# Limits and scaling of the tunnelling splitting from the Riccati equation

## The formula

**Premises.** In $f$ mass-weighted coordinates $q$ the Hamiltonian is $-\tfrac12\hbar^2\nabla^2+V(q)$. The potential is smooth and confining, has two nondegenerate minima with $V=0$, and is symmetric under the reflection $R$ in a plane $\Sigma$ between them. A single path of least action, the kink, joins the minima and obeys $\ddot q=\nabla V$ in imaginary time $\tau$. Being its own mirror image, it crosses $\Sigma$ along the normal $n$, at $\tau=0$ and with speed $p_0$. Its full action is $S_0=\int_{-\infty}^{\infty}|\dot q|^2d\tau$. The limit taken is $\hbar\to0$ at fixed $V$.

**Where the Riccati equation comes from.** Write the state in the left well as $\psi=N\exp(-W_0/\hbar-W_1)$, with $W_0=W_1=0$ at the minimum. Let $A$ and $H$ be the Hessians of $W_0$ and $V$, with values $A_0$ and $H_0$ at that minimum. The first two orders of the Schrödinger equation give the energy $\tfrac12\hbar\,\mathrm{Tr}A_0$ and

$$\tfrac12|\nabla W_0|^2=V,\qquad \nabla W_0\cdot\nabla W_1=\tfrac12\mathrm{Tr}(A-A_0).$$

Along the kink $\dot q=\nabla W_0$. Differentiating the first equation once gives $A\dot q=\nabla V$. Differentiating it twice, and integrating the second equation up to $\Sigma$, gives

$$\dot A=H-A^2,\qquad A(-\infty)=A_0=H_0^{1/2},\qquad W_1=\tfrac12\int_{-\infty}^{0}\mathrm{Tr}(A-A_0)\,d\tau. \tag{1}$$

The positive root makes $\psi$ normalisable, with $N^2=\sqrt{\det A_0/(\pi\hbar)^f}$.

**Which half of the kink counts.** Herring's formula for the splitting of the lowest doublet is $\Delta=-2\hbar^2\int_\Sigma\psi\,\partial_n\psi\,dS$, with $n$ pointing to the right. To leading order $-\hbar\,\partial_n\psi=p_0\psi$. In coordinates $y$ on $\Sigma$, measured from the crossing point, $W_0=\tfrac12S_0+\tfrac12y^TA_\perp y+\dots$, where $A_\perp$ is the in-plane block of $A(0)$, taken to be positive definite. The Gaussian integral over $f-1$ directions gives

$$\Delta_0=2\hbar p_0\sqrt{\frac{\det A_0}{\pi\hbar\det A_\perp}}\;e^{-S_0/\hbar-2W_1}. \tag{2}$$

Here $S_0$ belongs to the whole kink and $W_1$ to its first half.

**Why the ring polymer agrees.** For infinitely many beads and infinite imaginary time, the ring-polymer expression is

$$\Delta_0=2\hbar\sqrt{\frac{S_0}{2\pi\hbar}}\left(\frac{\det'J}{\det J_0}\right)^{-1/2}e^{-S_0/\hbar}.$$

The operators are $J=-\partial_\tau^2+H$ and $J_0=-\partial_\tau^2+H_0$, and the prime omits the zero mode $\dot q$.

Shift $H$ by a small $\epsilon$, in (1) as well. The matrix solution of $\ddot U=(H+\epsilon)U$ that grows out of the left well gives $A=\dot UU^{-1}$. Normalised by $\det U\to e^{\tau\mathrm{Tr}A_0}$ in that well, it has $\det U(0)=e^{2W_1}$. Its mirror image decays into the right well. The Gelfand–Yaglom theorem expresses the determinant ratio through their Wronskian at $\tau=0$:

$$\frac{\det(J+\epsilon)}{\det(J_0+\epsilon)}=e^{4W_1}\frac{\det(A+RAR)}{\det 2A_0}=e^{4W_1}\frac{A_{nn}\det A_\perp}{\det A_0}.$$

At $\epsilon=0$, $p_0A_{nn}=\partial_nV=0$ by symmetry. Differentiating (1) in $\epsilon$ and using $\ddot q=A\dot q$ gives $\frac{d}{d\tau}(\dot q^T\partial_\epsilon A\,\dot q)=|\dot q|^2$, so $\partial_\epsilon A_{nn}=S_0/2p_0^2$. Hence

$$\frac{\det'J}{\det J_0}=e^{4W_1}\frac{S_0\det A_\perp}{2p_0^2\det A_0}, \tag{3}$$

which turns the ring-polymer expression into (2).

**What dimensions fix.** The matrix $A$ is a frequency and $p_0^2$ an energy. The determinants in (2) differ by one dimension, so the prefactor is an energy. Write $V=V_0\,v(q/a)$ with a fixed shape $v$, and let $\omega\propto\sqrt{V_0}/a$ be a well frequency. Then $A/\omega$, $W_1$ and $p_0^2/V_0$ are fixed by the shape, and $g=S_0/\hbar\propto V_0/\hbar\omega$. Therefore

$$\Delta_0=C\,\hbar\omega\sqrt g\,e^{-g}, \tag{4}$$

with $C$ a function of the shape. Multiplying every mass by $M$ sends $\omega\to\omega/\sqrt M$ and $g\to g\sqrt M$. The splitting is multiplied by $M^{-1/4}e^{-(\sqrt M-1)g}$ in any number of dimensions.

## A model with three kinds of parameter

**The surface.** Take

$$V=V_0\left(1-\frac{x^2}{a^2}\right)^2+\frac12\sum_j\Omega_j^2\left[1-\eta_j\left(1-\frac{x^2}{a^2}\right)\right]y_j^2. \tag{5}$$

A transverse mode has squared frequency $\Omega^2$ in the wells and $\Omega_b^2=\Omega^2(1-\eta)$ at the barrier top, so positive $\eta$ means softening. Where needed, positive terms quartic in $y_j$ keep $V$ positive; they leave $H$ on $y=0$ unchanged. For $\eta_j\le1$, leaving $y=0$ within $|x|\le a$ cannot lower $V$, so the kink is straight.

**Along the path.** With $\omega^2=8V_0/a^2$ and $z=\omega\tau/2$,

$$x=a\tanh z,\qquad p_0=\frac{\omega a}{2},\qquad g=\frac{16V_0}{3\hbar\omega},\qquad A_{xx}=-\omega\tanh z.$$

This element contributes $-\ln2$ to $W_1$. Since $A$ is diagonal, (2) factorises:

$$\Delta_0=\Delta_x\prod_jF_j,\qquad \Delta_x=2\hbar\omega\sqrt{6g/\pi}\;e^{-g}. \tag{6}$$

**Across the path.** For one mode put $\nu=2\Omega/\omega$, $\lambda=\nu^2\eta=\ell(\ell+1)$ and $A_{yy}=\tfrac12\omega\,u'/u$, with primes for $d/dz$. Equation (1) becomes $u''=(\nu^2-\lambda\,\mathrm{sech}^2z)u$. The solution that starts as $e^{\nu z}$ is

$$u=e^{\nu z}\,{}_2F_1\!\left(-\ell,\ell+1;1+\nu;\tfrac12(1+\tanh z)\right).$$

In (2) the determinants supply $\sqrt{\nu u(0)/u'(0)}$ and $e^{-2W_1}$ supplies $1/u(0)$, so $F^{-2}=u(0)u'(0)/\nu$. This is the constant Wronskian of $u(z)$ and $u(-z)$, divided by $2\nu$. Evaluating it at $z\to\infty$ with Gauss's sum gives

$$F^{-2}=\frac{\Gamma(\nu)\Gamma(\nu+1)}{\Gamma(\nu-\ell)\Gamma(\nu+1+\ell)}=\prod_{k=0}^\infty\left[1-\frac{\nu^2\eta}{(\nu+k)(\nu+k+1)}\right]. \tag{7}$$

The dimensionless parameters are thus $g$ and one pair $\nu,\eta$ for each mode.

## The action $g$

**Large $g$: one more order.** Take $\eta_j=0$ and units $\omega=a=1$, so that $\hbar=2/(3g)$. Add $-\hbar W_2$ to the exponent of $\psi$ and $\hbar^2E_2$ to the energy. With primes now for $d/dx$,

$$W_0'=\tfrac12(1-x^2),\qquad W_1(x)=\ln\frac{1-x}{2},\qquad W_0'W_2'=\tfrac12\left(W_1''-W_1'^2\right)-E_2.$$

Regularity at $x=-1$ requires $E_2=-\tfrac14$, whence $W_2'=(x-3)/[2(1-x)^3]$. Three factors then correct Herring's formula.

- With $W_2(-1)=0$, integration gives $W_2(0)=-\tfrac58$, which multiplies $\psi^2$ by $1+\tfrac54\hbar$.
- The slope $p_0+\hbar W_1'(0)$ multiplies the flux by $1-2\hbar$.
- With $\xi=1+x$, the norm gains the Gaussian average of $\tfrac34\xi^2+\xi^4/3\hbar+\xi^6/18\hbar^2$ at variance $\hbar/2$, which is $\tfrac{35}{48}\hbar$.

The first two multiply the splitting and the norm divides it, so

$$\Delta=\Delta_x\left[1-\frac{71}{72g}+O(g^{-2})\right]. \tag{8}$$

**Small $g$: a different power.** Keep $\eta_j=0$, and put $G=3g/2$ and $x=(\hbar a/\omega)^{1/3}X$. Apart from a constant, the Hamiltonian for $x$ is

$$\hbar\omega\,G^{-1/3}\left[-\tfrac12\partial_X^2+\tfrac18X^4-\tfrac14G^{2/3}X^2\right].$$

Treating the last term as a perturbation gives $\Delta=\hbar\omega G^{-1/3}(c_0-c_1G^{2/3}+\dots)$. Numerical diagonalisation yields $c_0$ = 0.863 and $c_1$ = 0.214. Thus $\Delta/\hbar\omega$ diverges as $g\to0$, while $\Delta_x/\hbar\omega$ vanishes. We place the crossover where the barrier equals the harmonic zero-point energy, $V_0=\hbar\omega/2$, which is $g=8/3$.

## The frequency ratio $\nu$

**Slow mode: an average over frozen positions.** Let $\nu\to0$ at fixed $\kappa=\nu\eta<1$. The first factor of the product (7) is $1-\kappa/(1+\nu)$, and the others multiply to $1-\nu\kappa+O(\nu^2)$. Hence

$$F^{-2}=1-\kappa+\nu\kappa^2+O(\nu^2). \tag{9}$$

Holding $y$ fixed during the kink changes the action by $-\kappa\Omega y^2$. Averaging $e^{\kappa\Omega y^2/\hbar}$ over the ground-state density, proportional to $e^{-\Omega y^2/\hbar}$, reproduces the leading result $F=(1-\kappa)^{-1/2}$.

**Fast mode: zero-point energy along the path.** Let $\nu\to\infty$ at fixed $\eta<1$. Inserting $\ell+\tfrac12=\sqrt{\nu^2\eta+1/4}$ into Stirling's series gives

$$\ln F=\frac\nu2\,\varphi+\frac1\nu\left[\frac T8-\frac1{24(1-\eta)}-\frac1{12}\right]+O(\nu^{-3}),\qquad \varphi=\ln(1-\eta)+2\eta T. \tag{10}$$

Here $T=\mathrm{artanh}\sqrt\eta/\sqrt\eta$, which becomes $\arctan\sqrt{-\eta}/\sqrt{-\eta}$ for negative $\eta$. The leading term satisfies

$$\frac\nu2\,\varphi=\frac12\int_{-\infty}^{\infty}\left[\Omega-\Omega\sqrt{1-\eta\,\mathrm{sech}^2z}\right]d\tau,$$

because both sides vanish at $\eta=0$ and have the derivative $\nu T/2$ with respect to $\eta$. It is the time integral of the drop in local zero-point energy, divided by $\hbar$. Its magnitude reaches $g$ at $\nu=2g/|\varphi|$, where the transverse factor competes with the exponential in (6).

## The coupling $\eta$

**Weak coupling locates the slow–fast crossover.** Expand the logarithm of the product (7). The first-order sum telescopes to $1/\nu$, and the second-order sum gives the trigamma function $\psi_1$:

$$\ln F=\frac{\nu\eta}{2}+\chi\eta^2+O(\eta^3),\qquad \chi=\frac{\nu^4}{4}\left[2\psi_1(\nu)-\frac1{\nu^2}-\frac2\nu\right]. \tag{11}$$

The linear term has the same form for slow and fast modes, so the regimes first differ in $\chi$. For small $\nu$, $\chi=\nu^2/4-\nu^3/2+\dots$; for large $\nu$, $\chi=\nu/12-1/(60\nu)+\dots$. The leading terms cross at $\nu=1/3$, that is, at $\Omega=\omega/6$.

The full result (7) follows the slow limit at small $\nu$ and levels off towards the fast limit at large $\nu$, as the figure shows for the relative excess of $\ln F$ over the shared linear term $\nu\eta/2$. The limits are the leading terms of (9) and (10), and the coupling is fixed at $\eta$ = 0.395, the value assumed for the out-of-plane bend in the model below. Even at this finite coupling the two limits cross close to $\nu=1/3$.

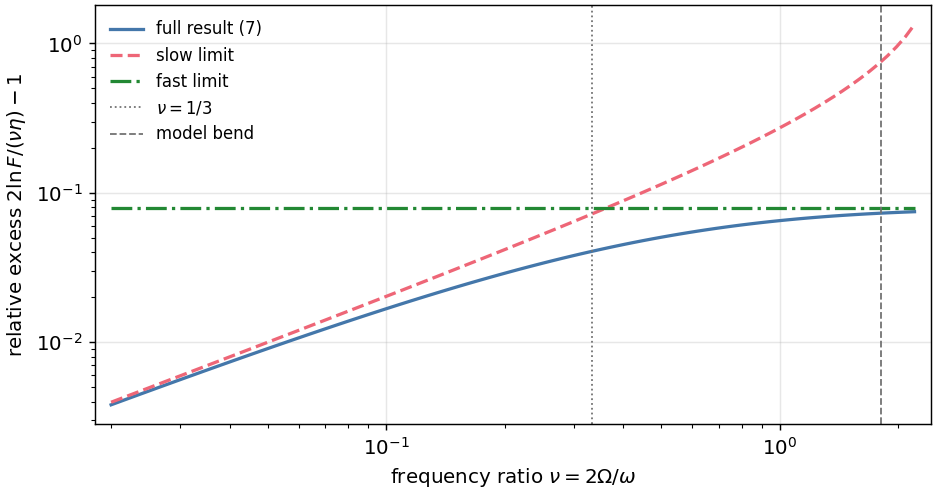

**Strong softening ends at a zero mode.** The first factor of (7) vanishes at

$$\eta_c=1+\frac1\nu,\qquad\text{or}\qquad \Omega_b^2=-\tfrac12\Omega\,\omega.$$

The series (11) therefore converges for $|\eta|<\eta_c$, which separates weak from strong coupling. For $1<\eta<\eta_c$ the transverse curvature at the barrier top is negative, yet the straight kink remains a local minimum of the action. Evaluating the other factors at $\eta_c$ gives

$$F\simeq\sqrt{\frac{\Gamma(2\nu+2)}{\Gamma(\nu+1)\Gamma(\nu+2)}}\left(1-\frac{\eta}{\eta_c}\right)^{-1/2},$$

with a relative correction of order $1-\eta/\eta_c$. At the threshold $u\propto\mathrm{sech}^\nu z$ is a second zero mode of $J$, and $\det A_\perp=0$. Beyond it, a displacement of this shape lowers the action, so the straight path violates the premises of (2).

**Strong stiffening gives a second exponential.** Let $\mu=-\lambda\to\infty$ at fixed $\nu$. Then $\ell+\tfrac12=i\sqrt{\mu-1/4}$, and the gamma functions in the denominator of (7) are complex conjugates. Stirling's formula gives

$$F=\sqrt{\frac{2\pi}{\Gamma(\nu)\Gamma(\nu+1)}}\;\mu^{\nu/2}e^{-\pi\sqrt\mu/2}\left[1+\frac{\pi}{16\sqrt\mu}+O(\mu^{-1})\right].$$

Since $\sqrt\mu\simeq2\Omega_b/\omega$, the exponent is asymptotically $-\pi\Omega_b/\omega$.

## Numbers for a model of the vinyl radical

**The tunnelling coordinate.** Let $x$ describe the in-plane swing of the lone hydrogen of $\mathrm{H_2C{=}CH}$ across the C–C axis. All parameters are assumed, and the results belong to the model. Energies and frequencies are quoted as wavenumbers.

Assume an effective mass $m$ = 1 amu, minima at a distance $d$ = 0.7 Å on either side, so that $a=\sqrt m\,d$, and a barrier of 1800 cm⁻¹. Then $\omega$ corresponds to 995 cm⁻¹, and $g$ = 9.64 lies above the crossover $8/3$. Equation (6) gives $\Delta_x$ = 0.554 cm⁻¹, which (8) lowers to 0.497 cm⁻¹. Diagonalising the uncoupled Hamiltonian on a grid gives 0.492 cm⁻¹.

**The transverse modes.** Assume the three frequency pairs below. The remaining vibrations are taken as uncoupled and have $F=1$. The last two columns use the leading terms of (10) and (9).

| Model mode | $\Omega$ (cm⁻¹) | $\Omega_b$ (cm⁻¹) | $\nu$ | $\eta$ | $F$ from (7) | Fast limit | Slow limit |
|---|---|---|---|---|---|---|---|
| Out-of-plane bend | 900 | 700 | 1.81 | 0.395 | 1.467 | 1.470 | 1.871 |
| C–C stretch | 1600 | 1500 | 3.21 | 0.121 | 1.220 | 1.220 | 1.280 |
| C–H stretch | 3200 | 3400 | 6.43 | −0.129 | 0.6663 | 0.6664 | 0.7395 |

All three modes lie above the slow–fast crossover at 166 cm⁻¹, and the fast limit matches (7) within one percent for each. Softening and stiffening partly cancel: the product of the factors is 1.19, and $\Delta_0$ = 0.660 cm⁻¹.

**Distances to the other crossovers.** The bend would reach its zero mode at an imaginary barrier-top frequency of magnitude 669 cm⁻¹. At its assumed $\eta$, the leading term of its $\ln F$ would equal $g$ at $\nu$ = 45.2. Diagonalising the two-dimensional Hamiltonian of $x$ and the bend at the model's finite $g$ shows that the coupling multiplies the splitting by 1.41, against the $\hbar\to0$ value 1.47.

**Mass scaling.** Doubling every mass leaves each $\nu$, $\eta$ and $F$ unchanged. By (4) it divides $\Delta_0$ by 64.6, giving 0.0102 cm⁻¹.